# Apparent activation energy of hot-carrier ageing under self-heating

## Premises and conventions

A transistor is stressed at fixed terminal voltages while the ambient temperature $T_a$ is varied. All temperatures are absolute, and $k_B$ is the Boltzmann constant.

1. The region that ages has one steady temperature, the channel temperature $T_j=T_a+\theta(T_a)$. The self-heating rise $\theta\ge 0$ is a differentiable function of $T_a$.
2. At the fixed bias the lifetime is
$$\tau=A\,\exp\!\left(\frac{E_a}{k_BT_j}\right),\tag{1}$$
where $A$ and $E_a\neq 0$ do not depend on temperature. Any effect that a temperature-dependent drain current has on the lifetime is thereby included in the exponential.
3. The apparent activation energy is the local slope of the Arrhenius plot drawn against ambient temperature:
$$E_{app}=k_B\,\frac{d\ln\tau}{d(1/T_a)}.\tag{2}$$

With this sign convention, a positive energy means that the lifetime falls as the temperature in question rises. A negative energy means that it grows. In $\ln\tau$ the lifetime is understood as divided by a fixed unit of time, which does not affect the slope.

## Statement

**Local slope.** Under premises 1 to 3,
$$\boxed{E_{app}=E_a\left(\frac{T_a}{T_j}\right)^2\left(1+\frac{d\theta}{dT_a}\right)}\tag{3}$$

**Feedback form.** Let the rise be the product of dissipated power $P$ and thermal resistance $R_{th}$, both functions of $T_j$ at the fixed bias, so that $\theta=g(T_j)$ with $g=PR_{th}$. Where $g'(T_j)\neq 1$,
$$E_{app}=E_a\,\frac{(T_a/T_j)^2}{1-g'(T_j)}.\tag{4}$$
If the steady state is linearly stable, $g'(T_j)<1$, and $E_{app}$ has the sign of $E_a$.

**Condition for a correct reading.** At a given ambient temperature, $E_{app}=E_a$ if and only if
$$1+\frac{d\theta}{dT_a}=\left(\frac{T_j}{T_a}\right)^2.\tag{5}$$
Self-heating therefore misstates the activation energy except where (5) holds. If $\theta>0$ and $g'\le 0$, the misstatement is an underestimate of the magnitude: $0<E_{app}/E_a<1$.

**Two ambient temperatures.** The line through the points at $T_{a1}$ and $T_{a2}$ has the slope energy
$$E_{12}=E_a\,\frac{1/T_{j1}-1/T_{j2}}{1/T_{a1}-1/T_{a2}},\tag{6}$$
which is the average of $E_{app}$ over the interval of $1/T_a$ between them, provided that premise 1 holds throughout the interval and $\theta$ has a continuous derivative there.

## Proof

### The local slope

The logarithm of (1) is
$$\ln\tau=\ln A+\frac{E_a}{k_B}\,\frac1{T_j}.$$
Since $A$ and $E_a$ are constant, definition (2) gives
$$E_{app}=E_a\,\frac{d(1/T_j)}{d(1/T_a)}.\tag{7}$$

Both reciprocals are functions of $T_a$. Their derivatives are
$$\frac{d}{dT_a}\frac1{T_j}=-\frac1{T_j^2}\frac{dT_j}{dT_a},\qquad
\frac{d}{dT_a}\frac1{T_a}=-\frac1{T_a^2}.$$
The second derivative is nonzero, so the chain rule permits division of the first by the second:
$$\frac{d(1/T_j)}{d(1/T_a)}=\left(\frac{T_a}{T_j}\right)^2\frac{dT_j}{dT_a}.$$
Premise 1 gives $dT_j/dT_a=1+d\theta/dT_a$. Insertion into (7) yields (3).

The two factors have separate origins. The squared ratio arises because a given temperature step changes the reciprocal temperature less at a hotter channel. The bracket is the channel temperature step per ambient temperature step.

### The feedback form

With $\theta=g(T_j)$ the steady state obeys
$$T_j-g(T_j)=T_a.$$
Differentiation with respect to $T_a$ gives
$$\bigl[1-g'(T_j)\bigr]\frac{dT_j}{dT_a}=1,
\qquad
\frac{dT_j}{dT_a}=\frac1{1-g'(T_j)}.\tag{8}$$
Replacing the bracket in (3) by this expression gives (4).

For the sign, let the heated region have a constant positive heat capacity $C$ and a single temperature $T$. Its heat balance is
$$C\frac{dT}{dt}=P(T)-\frac{T-T_a}{R_{th}(T)}
=\frac{g(T)-(T-T_a)}{R_{th}(T)}.$$
Set $T=T_j+\delta$ and keep the first order in $\delta$. The numerator vanishes at $T_j$, so the derivative of the prefactor $1/R_{th}$ does not contribute, and
$$\frac{d\delta}{dt}=-\frac{1-g'(T_j)}{C\,R_{th}(T_j)}\,\delta.$$
The disturbance decays exponentially if and only if $g'(T_j)<1$. The denominator in (4) is then positive, as is the squared temperature ratio. Hence $E_{app}$ and $E_a$ have the same sign.

### The condition for a correct reading

Because $E_a\neq0$, equation (3) gives $E_{app}=E_a$ precisely when the product of its two factors is 1, which is (5).

If $\theta>0$, then $(T_a/T_j)^2<1$. If also $g'\le0$, then $1/(1-g')$ lies above 0 and does not exceed 1. The product in (4) is therefore between 0 and 1. An overestimate at a stable state requires instead
$$1-\left(\frac{T_a}{T_j}\right)^2<g'(T_j)<1,$$
as follows from setting the factor in (4) greater than 1.

Condition (5) can hold over a whole interval. By (7), this means $d(1/T_j)/d(1/T_a)=1$, which integrates to
$$\frac1{T_j}=\frac1{T_a}-b,\qquad
\theta=\frac{bT_a^2}{1-bT_a},$$
with a constant $b$ satisfying $0\le bT_a<1$. Then
$$\ln\tau=\ln A-\frac{bE_a}{k_B}+\frac{E_a}{k_BT_a}.$$
The plot against ambient temperature is straight and has the true slope, while its intercept is shifted by $-bE_a/k_B$. A straight ambient plot with the correct slope is thus compatible with self-heating.

### Two ambient temperatures

Subtracting the logarithms of (1) at the two ambient temperatures removes $A$:
$$\ln\frac{\tau_1}{\tau_2}=\frac{E_a}{k_B}\left(\frac1{T_{j1}}-\frac1{T_{j2}}\right).$$
Multiplication by $k_B$ and division by $1/T_{a1}-1/T_{a2}$ gives (6). With $u=1/T_a$, definition (2) and the fundamental theorem of calculus give
$$\frac1{u_1-u_2}\int_{u_2}^{u_1}E_{app}\,du
=\frac{k_B\ln(\tau_1/\tau_2)}{u_1-u_2}=E_{12},$$
which proves the averaging property.

Equation (6) also supplies the correction. If both channel temperatures are known and differ, $E_a$ is recovered by multiplying $E_{12}$ by $(1/T_{a1}-1/T_{a2})/(1/T_{j1}-1/T_{j2})$. This is the same as plotting $\ln\tau$ against $1/T_j$ from the outset.

## A power-law model of the heating

Let $R_{th}$ be constant and let the drain current at fixed voltages vary as $T_j^{-m}$ with $m\ge0$. The power is current times drain voltage, so
$$g(T_j)=\theta_r\left(\frac{T_j}{T_r}\right)^{-m},$$
where $\theta_r$ is the rise at the reference channel temperature $T_r$. Differentiation gives $g'(T_j)=-m\theta/T_j$, and (4) becomes
$$E_{app}=E_a\,\frac{(T_a/T_j)^2}{1+m\theta/T_j}.\tag{9}$$
For $m=0$ the rise is constant and the squared ratio alone remains. For $m>0$ and $\theta>0$ the denominator exceeds 1 and lowers the magnitude of the apparent energy further: a hotter ambient reduces the power, so the channel temperature follows the ambient temperature by less than one kelvin per kelvin.

Equation (9) is plotted here as the ratio $E_{app}/E_a$ against the local rise $\theta$, at a fixed ambient temperature of 300 K and for three values of $m$. Every curve starts at 1 without self-heating and falls as the rise grows. At a given nonzero rise, a larger $m$ gives a lower ratio, but much of the reduction is already present for $m=0$, where only the squared temperature ratio acts.

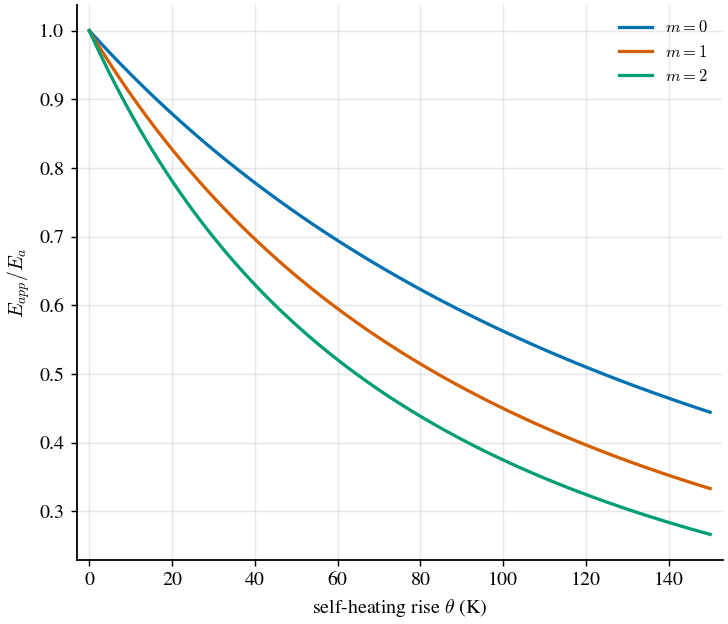

For $m=1$ the steady state satisfies $T_j^2-T_aT_j-\theta_rT_r=0$. The product of the two roots is negative for $\theta_r>0$, so there is one positive root:
$$T_j=\frac{T_a+\sqrt{T_a^2+4\theta_rT_r}}2.\tag{10}$$

## Numerical illustration: a silicon-on-insulator transistor

A model silicon-on-insulator transistor has a self-heating rise of 100 K at an ambient temperature of 300 K. Its true activation energy is assumed to be 0.2 eV, and its current exponent is assumed to be $m$ = 1. The thermal resistance is assumed constant. The results belong to this model.

The first ambient point serves as the reference, so $\theta_r$ = 100 K and $T_r$ = 400 K. A second stress at the same voltages is made at an ambient temperature of 350 K. Equation (10) gives its channel temperature, and (9) gives the local apparent energies.

| Quantity | First ambient | Second ambient |
|---|---:|---:|
| $T_a$ (K) | 300 | 350 |
| $\theta$ (K) | 100.0 | 90.8 |
| $T_j$ (K) | 400.0 | 440.8 |
| $E_{app}$ (eV) | 0.0900 | 0.105 |

At the first point the squared ratio $(T_a/T_j)^2$ is 0.562, and the factor $1+d\theta/dT_a$ is 0.800. Their product is 0.450, so the local ambient slope gives less than half of the true activation energy.

Between the two stresses the lifetime falls by a factor $\tau_1/\tau_2$ = 1.71. Read against ambient temperature, this ratio gives
$$E_{12}=k_B\,\frac{\ln(\tau_1/\tau_2)}{1/T_{a1}-1/T_{a2}},$$
which is 0.0971 eV. It lies between the two local values in the table. Read against the channel temperatures, the same ratio returns the true 0.2 eV.

The error carries over to a lifetime projection. Suppose that the channel is held at 300 K under the same bias, without self-heating. By (1), the lifetime is then longer than in the first stress by the factor
$$\exp\!\left[\frac{E_a}{k_B}\left(\frac1{T_{a1}}-\frac1{T_{j1}}\right)\right],$$
which is 6.92. Using $E_{12}$ in place of $E_a$ in this expression gives 2.56. The projected lifetime is therefore too short by a factor of 2.71.